\section*{The frictionless edge in the speed gain of a guided skyrmion}

I treat the skyrmion as a rigid circular texture at zero temperature, obeying Thiele's massless equation with gyrocoupling $G>0$ and drag $\Gamma$. A constant force $F$ acts along the track axis $x$, and $y$ points to the side of deflection. With an edge force $\mathbf f$,
\begin{equation}
\Gamma\dot x+G\dot y=F+f_x,\qquad \Gamma\dot y-G\dot x=f_y .
\label{thiele}
\end{equation}
A free skyrmion has $\dot x=\Gamma F/(\Gamma^2+G^2)$. A guided one has $\dot y=0$ and, if $f_x=0$, moves at $v_0=F/\Gamma$ while the edge pushes back with $N_0=Gv_0$. The ratio of the velocities along the track is
\begin{equation}
g=1+(G/\Gamma)^2 .
\end{equation}
The frictionless edge enters at one step, $f_x=0$.

\subsection*{Dropping the assumption}

I let the edge undulate. The skyrmion's centre has the energy $U=\frac12\kappa\,[y-h(x)]^2$ for $y>h(x)=a\cos kx$, and zero otherwise. In contact, $f_y=-N$ and $f_x=Nh'$, where $N=\kappa(y-h)$.

For steady running at mean velocity $\bar v=v_0(1-\delta)$ I write $x=\bar vt+\xi$ and $y=N_0/\kappa+h+u$, with small periodic $\xi$ and $u$. To first order in $ka$, $h=a\cos\phi$ with $\phi=k\bar vt$, and $N_0h'=G\dot h$. Equation~\eqref{thiele} becomes
\begin{equation}
\Gamma\dot\xi=-G\dot u,\qquad g\Gamma\dot u+\kappa u=-\Gamma\dot h .
\end{equation}
With $s=kv_0\,g\Gamma/\kappa$, the passage frequency times the relaxation time, the periodic solution is
\begin{equation}
u=-\frac ag\,\frac{s^2\cos\phi-s\sin\phi}{1+s^2},\qquad \xi=-\frac G\Gamma\,u .
\end{equation}
The amplitude of $\kappa u/N_0$ is $(\Gamma/G)\,ka/\sqrt{1+s^2}$. I therefore require $ka\ll G/\Gamma$, which maintains contact, as well as $ka\ll1$.

Multiplying the two parts of Eq.~\eqref{thiele} by $\dot x$ and $\dot y$ and adding removes $G$: $\Gamma(\dot x^2+\dot y^2)=F\dot x-\dot U$. Since $U$ is periodic, the time average gives
\begin{equation}
F\bar v=\Gamma\left[\bar v^2+\langle\dot\xi^2\rangle+\langle(\dot h+\dot u)^2\rangle\right].
\end{equation}
Inserting the solution, I find to second order in $ka$
\begin{equation}
\delta=\frac{\langle\dot\xi^2\rangle+\langle(\dot h+\dot u)^2\rangle}{v_0^2}
=\frac{(ka)^2}{2}\left[1-\frac{s^2}{g(1+s^2)}\right].
\label{delta}
\end{equation}
The gain becomes $g(1-\delta)$. Although the edge force is conservative, it exerts a mean friction $\langle f_x\rangle=-F\delta$, because the wobble it forces dissipates energy through $\Gamma$. The bracket decreases monotonically with $s$, so
\begin{equation}
\left(1-\frac1g\right)\frac{(ka)^2}{2}\le\delta\le\frac{(ka)^2}{2},
\label{bounds}
\end{equation}
whatever the stiffness and the drive.

As a check I take a hard wall, $y=h(x)$. Eliminating $N$ from Eq.~\eqref{thiele} gives $\Gamma(1+h'^2)\dot x=F$. Integrating over one period yields $\bar v=v_0/[1+(ka)^2/2]$, whose expansion agrees with Eq.~\eqref{delta} at $s=0$.

\subsection*{Size for a micrometre bubble}

For a film of thickness $d$, magnetisation $M_s\mathbf m$ with $|\mathbf m|=1$, gyromagnetic ratio $\gamma$ and Gilbert damping $\alpha$, a texture of unit winding has
\begin{equation}
G=\frac{4\pi M_sd}{\gamma},\qquad
\Gamma=\frac{\alpha M_sd}{\gamma}\int(\partial_x\mathbf m)^2\,d^2r .
\end{equation}
I take the polar angle of $\mathbf m$ as $\theta=2\arctan e^{(r-R)/\Delta}$, with bubble radius $R$ and wall width $\Delta\ll R$. The integral is then $\pi\int(\theta'^2+\sin^2\theta/r^2)\,r\,dr\simeq2\pi R/\Delta$, so $G/\Gamma=2\Delta/(\alpha R)$.

My model of a Ta/CoFeB/MgO track has the assumed values $R=500$~nm, $\Delta=10$~nm and $\alpha=0.02$, and an assumed undulation of amplitude $a=50$~nm and period $2\pi/k=2000$~nm. These give $G/\Gamma=2$, $g=5$ and $ka=0.157$. By Eq.~\eqref{bounds}, $\delta$ lies between 0.987\,\% and 1.23\,\%. In this model, edge friction thus lowers the gain by about one per cent, from 5 to between 4.94 and 4.95.

The bounds of Eq.~\eqref{bounds} are the limits of Eq.~\eqref{delta} for small and large $s$, and the figure shows the passage between them at $ka=0.157$, for the model track ($g=5$) and for half and twice its damping ($g=17$ and $g=2$). All curves start from the hard-wall value of 1.23\,\% and fall around $s=1$ to a plateau that is lower by the fraction $1/g$. A softer edge or a stronger drive thus removes only part of the friction, and the larger the gain, the smaller that part.

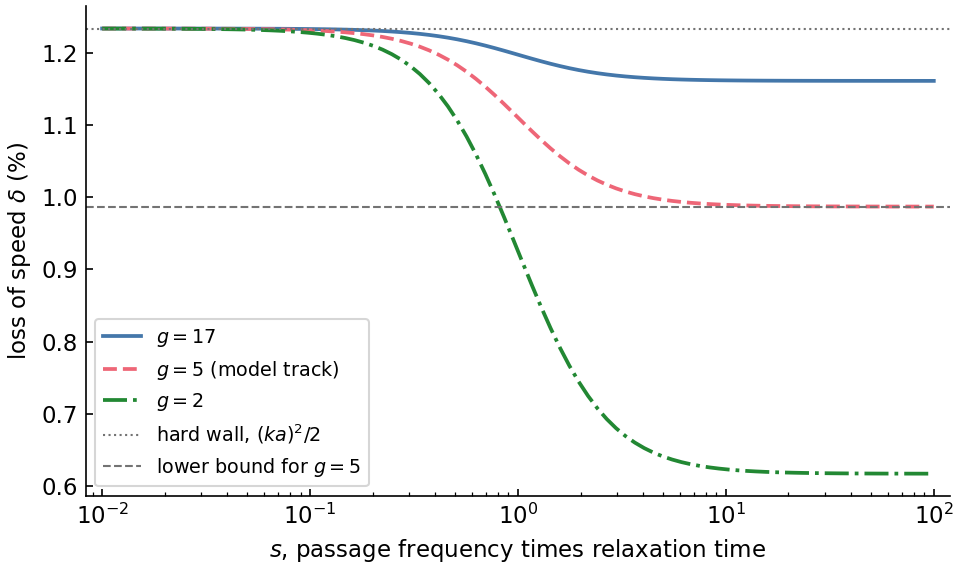

